\section*{Binding to an ionised donor--acceptor pair: response to a change of parameters}

\subsection*{Model and question}

An ionised donor of charge $+q$ and an ionised acceptor of charge $-q$, with $q=Ze$, sit a distance $R$ apart in silicon. We treat them as fixed point charges in a uniform medium of static dielectric constant $\varepsilon=11.7$ (compiled value, Ioffe Institute), without free carriers or other impurities. One electron moves in a single isotropic parabolic band with an assumed mass $m^*=0.3\,m_e$. All results below belong to this model. With the band edge as energy zero, and $r_D$ and $r_A$ the distances to donor and acceptor,
\begin{equation}
H=-\frac{\hbar^2}{2m^*}\nabla^2-\frac{Ze^2}{4\pi\varepsilon\varepsilon_0}\left(\frac1{r_D}-\frac1{r_A}\right).
\end{equation}
The effective Bohr radius is $a^*=4\pi\varepsilon\varepsilon_0\hbar^2/(m^*e^2)=2.06$ nm.

The reference pair has $Z=1$ and $R=2.5$ nm. In which direction, and by what factor, does its ground-state binding energy change when
\begin{itemize}
\item[(a)] $R$ is multiplied by 1.1;
\item[(b)] $R$ is multiplied by 0.9;
\item[(c)] $m^*$ is multiplied by 1.1;
\item[(d)] $\varepsilon$ is multiplied by 1.1;
\item[(e)] $R$ is halved and both charges are doubled;
\item[(f)] $R$ is halved at fixed charges?
\end{itemize}

\subsection*{The threshold for binding}

Use prolate spheroidal coordinates $\xi=(r_D+r_A)/R\ge1$ and $\eta=(r_A-r_D)/R\in[-1,1]$, in which $1/r_D-1/r_A=4\eta/[R(\xi^2-\eta^2)]$. The ground state is axially symmetric, and for such states
\begin{equation}
\nabla^2=\frac{4}{R^2(\xi^2-\eta^2)}\left[\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta\right].
\end{equation}
Write the energy as $-B$ and define $p\ge0$ and $\lambda$ by
\begin{equation}\label{eq:scales}
B=\frac{2\hbar^2p^2}{m^*R^2},\qquad \lambda=\frac{2ZR}{a^*}\propto\frac{ZRm^*}{\varepsilon}.
\end{equation}
For $\psi=X(\xi)Y(\eta)$ the Schr\"odinger equation separates, with a constant $A$:
\begin{equation}\label{eq:ang}
-\left[(1-\eta^2)Y'\right]'-\lambda\eta Y-p^2\eta^2Y=AY,
\end{equation}
\begin{equation}\label{eq:rad}
-\left[(\xi^2-1)X'\right]'+p^2\xi^2X=-AX.
\end{equation}
At zero energy, $p=0$, Eq.~\eqref{eq:rad} is Legendre's equation of degree $\nu$, with $\nu(\nu+1)=A$. Equation~\eqref{eq:ang} then coincides with the angular equation of a point dipole of moment $qR$, obtained by inserting $\psi=r^\nu Y(\cos\theta)$ for the potential energy $-Ze^2R\cos\theta/(4\pi\varepsilon\varepsilon_0r^2)$.

Let $A(\lambda)$ be the lowest eigenvalue at $p=0$; its eigenfunction $Y$ is positive. In normalised Legendre polynomials the derivative term is diagonal with entries $l(l+1)$, and $\eta$ couples $l-1$ to $l$ with the element $l/\sqrt{4l^2-1}$. Hence $A$ is the lowest root of
\begin{equation}\label{eq:cf}
A+\cfrac{\lambda^2/3}{2-A-\cfrac{4\lambda^2/15}{6-A-\cfrac{9\lambda^2/35}{12-A-\cdots}}}=0,
\end{equation}
which we evaluate through $l=6$. For $\lambda>0$ a constant trial function has expectation value zero and is not an eigenfunction, so $A<0$. The derivative term is non-negative, so the mean $\langle\eta\rangle$ in the state $Y$ is positive. The Hellmann--Feynman theorem gives $dA/d\lambda=-\langle\eta\rangle$: $A$ falls as $\lambda$ grows.

The radial solution regular at $\xi=1$ is given by Laplace's integral,
\begin{equation}
P_\nu(\xi)=\frac1\pi\int_0^\pi\left(\xi+\sqrt{\xi^2-1}\,\cos t\right)^\nu dt .
\end{equation}
If $A\ge-1/4$, then $\nu$ is real and $\psi_0=P_\nu Y$ is positive everywhere. Any trial function can be written $f\psi_0$, and integration by parts gives its energy integral as $(\hbar^2/2m^*)\int\psi_0^2|\nabla f|^2d^3r\ge0$. There is no bound state.

If $A<-1/4$, then $\nu=-\frac12+is$ with $s=\sqrt{-A-1/4}$, and for $\xi\gg1$
\begin{equation}\label{eq:inner}
P_\nu(\xi)\propto\xi^{-1/2}\sin\left(s\ln2\xi+\phi_1-\phi_{1/2}\right),\qquad \phi_a=\arg\Gamma(a+is),
\end{equation}
with the phases continued from zero at $s=0$. Now $\psi_0$ has infinitely many nodal spheroids. Confined to two adjacent shells between such nodes, it is a zero-energy state with an interior node, so the ground state of that region has negative energy. There are infinitely many disjoint regions of this kind, and the min--max principle gives infinitely many bound states.

Setting $A=-1/4$ in Eq.~\eqref{eq:cf} gives $\lambda_c=1.2786$, that is,
\begin{equation}\label{eq:crit}
(qR)_c=0.6393\;e\,a^* .
\end{equation}
This is the Fermi--Teller critical moment. It involves charge and separation through their product alone, so the finite dipole shares it with the point dipole. For $Z=1$ the critical separation is $R_c=\lambda_ca^*/(2Z)=1.32$ nm.

\subsection*{The levels above threshold}

Take $p\ll1$ and work to leading order in $p$, so that $A$ keeps its zero-energy value. For $\xi\gg1$ the decaying solution of Eq.~\eqref{eq:rad} is $\xi^{-1/2}K_{is}(p\xi)$, with $K$ the modified Bessel function. For $p\xi\ll1$ it is proportional to $\xi^{-1/2}\sin[s\ln(p\xi/2)-\phi_1]$. In the range $1\ll\xi\ll1/p$ this must match Eq.~\eqref{eq:inner}, so the two phases differ by $n\pi$:
\begin{equation}\label{eq:levels}
p_n=4\exp\left[-\frac{n\pi-\delta(s)}{s}\right],\qquad \delta=2\phi_1-\phi_{1/2},\qquad n=1,2,\dots
\end{equation}
The ground state is $n=1$, and successive levels obey $B_{n+1}/B_n=e^{-2\pi/s}$. The reference pair has $\lambda=2.42$, $s=0.722$, $\langle\eta\rangle=0.530$, $p_1=0.0781$ and $B_1=0.496$ meV.

\subsection*{Answer by reasoning}

The separated equations contain the model parameters through $\lambda$ alone, so $p_1$ is a function of $\lambda$. With $G=d\ln p_1/d\ln\lambda$, Eq.~\eqref{eq:scales} gives
\begin{equation}\label{eq:response}
d\ln B_1=(2G-2)\,d\ln R+(2G-1)\,d\ln m^*+2G\,(d\ln Z-d\ln\varepsilon).
\end{equation}
From $d(s^2)/d\lambda=\langle\eta\rangle$ and Eq.~\eqref{eq:levels},
\begin{equation}\label{eq:gain}
G=\frac{\lambda\langle\eta\rangle}{2s^3}\left(\pi-\delta+s\frac{d\delta}{ds}\right).
\end{equation}
Since $\delta$ is odd in $s$, the last two terms in the bracket together are of order $s^3$. Dropping them gives the estimate $G_0=\pi\lambda\langle\eta\rangle/(2s^3)=5.36$. This exceeds 1, so the change of $p_1^2$ outweighs that of the prefactor $1/(m^*R^2)$. Holding the slope at $G_0$, we predict:
\begin{itemize}
\item[(a, b)] $B_1$ varies as $R$ to the power 8.7. The wider pair binds more strongly and the closer pair more weakly.
\item[(c)] The heavier electron binds more strongly, with power 9.7. It has the same $\lambda$ as in (a), and the prefactor makes its $B_1$ larger than that of (a) by the factor 1.1.
\item[(d)] Stronger screening weakens the binding, with power $-10.7$.
\item[(e)] The moment $qR$, and with it $p_1$, is unchanged. The prefactor multiplies $B_1$, and every other level, by 4.
\item[(f)] The separation drops to 1.25 nm, below $R_c$. All bound states disappear.
\end{itemize}

\subsection*{Answer by calculation}

For each case we solve Eq.~\eqref{eq:cf} at the new $\lambda$ and use Eqs.~\eqref{eq:levels} and \eqref{eq:scales}. The last two columns give $B_1$ divided by its reference value.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Case & $\lambda$ & $R_c$ (nm) & $s$ & $B_1$ (meV) & Calculated & Predicted\\
\hline
reference & 2.42 & 1.32 & 0.722 & 0.496 & 1 & 1\\
(a) & 2.66 & 1.32 & 0.808 & 0.978 & 1.97 & 2.29\\
(b) & 2.18 & 1.32 & 0.629 & 0.184 & 0.370 & 0.399\\
(c) & 2.66 & 1.20 & 0.808 & 1.08 & 2.17 & 2.52\\
(d) & 2.20 & 1.45 & 0.638 & 0.169 & 0.341 & 0.360\\
(e) & 2.42 & 0.660 & 0.722 & 1.98 & 4 & 4\\
(f) & 1.21 & 1.32 & -- & unbound & -- & --\\
\hline
\end{tabular}
\end{center}

Every sign is as predicted, and in (a)--(d) the predicted factor lies within a quarter of the calculated one. The difference has two sources. The full slope of Eq.~\eqref{eq:gain} at the reference point is $G=5.03$, below $G_0$. The slope also changes with $\lambda$: its mean is 5.71 across change (b) and 4.56 across change (a). Close to threshold $s^2\simeq\langle\eta\rangle(\lambda-\lambda_c)$, so $G$ grows as $(\lambda-\lambda_c)^{-3/2}$ while $B_1$ tends to zero.

Holding the slope at $G_0$ makes $B_1$ a power of $R$; the figure compares this prediction with $B_1$ from Eqs.~\eqref{eq:levels} and \eqref{eq:scales}, for $Z=1$, $m^*=0.3\,m_e$ and $\varepsilon=11.7$, with $R$ in units of the reference separation of 2.5 nm. The two curves stay close between cases (b) and (a). At smaller separations the calculated binding energy falls ever more steeply and drops far below the power law as $R$ approaches $R_c$, which lies to the left of the plotted range at 0.53 times the reference separation.

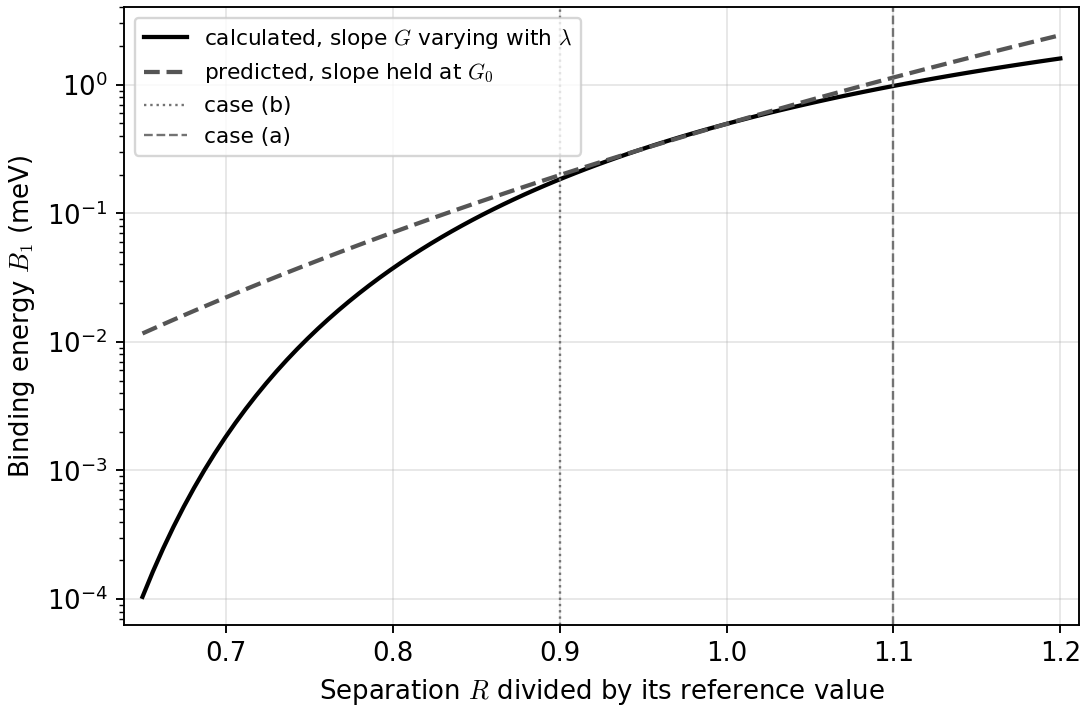

To check the premise $p\ll1$, we solve Eqs.~\eqref{eq:ang} and \eqref{eq:rad} with the $p^2$ terms kept. In the Laguerre basis $e^{-x/2}L_j(x)$, with $x=2p(\xi-1)$ and $j=0,1,\dots$, the radial operator is tridiagonal:
\begin{equation}
T_{jj}=2j^2+2j+1+2p(2j+1)+p^2,\qquad T_{j,j+1}=T_{j+1,j}=-(j+1)^2 .
\end{equation}
The ground state lies at the $p$ for which the lowest radial and angular eigenvalues sum to zero. With 50 radial and 12 angular functions this gives $B_1=0.497$ meV for the reference pair, and a root within 1\% of $p_1$ from Eq.~\eqref{eq:levels} in every bound case of the table.

Cases (e) and (f) have the same separation, yet one has infinitely many levels and the other none. The moment $qR$ in units of $ea^*$ decides whether the pair binds; at a fixed value of that ratio, $\hbar^2/(m^*R^2)$ sets the energy scale.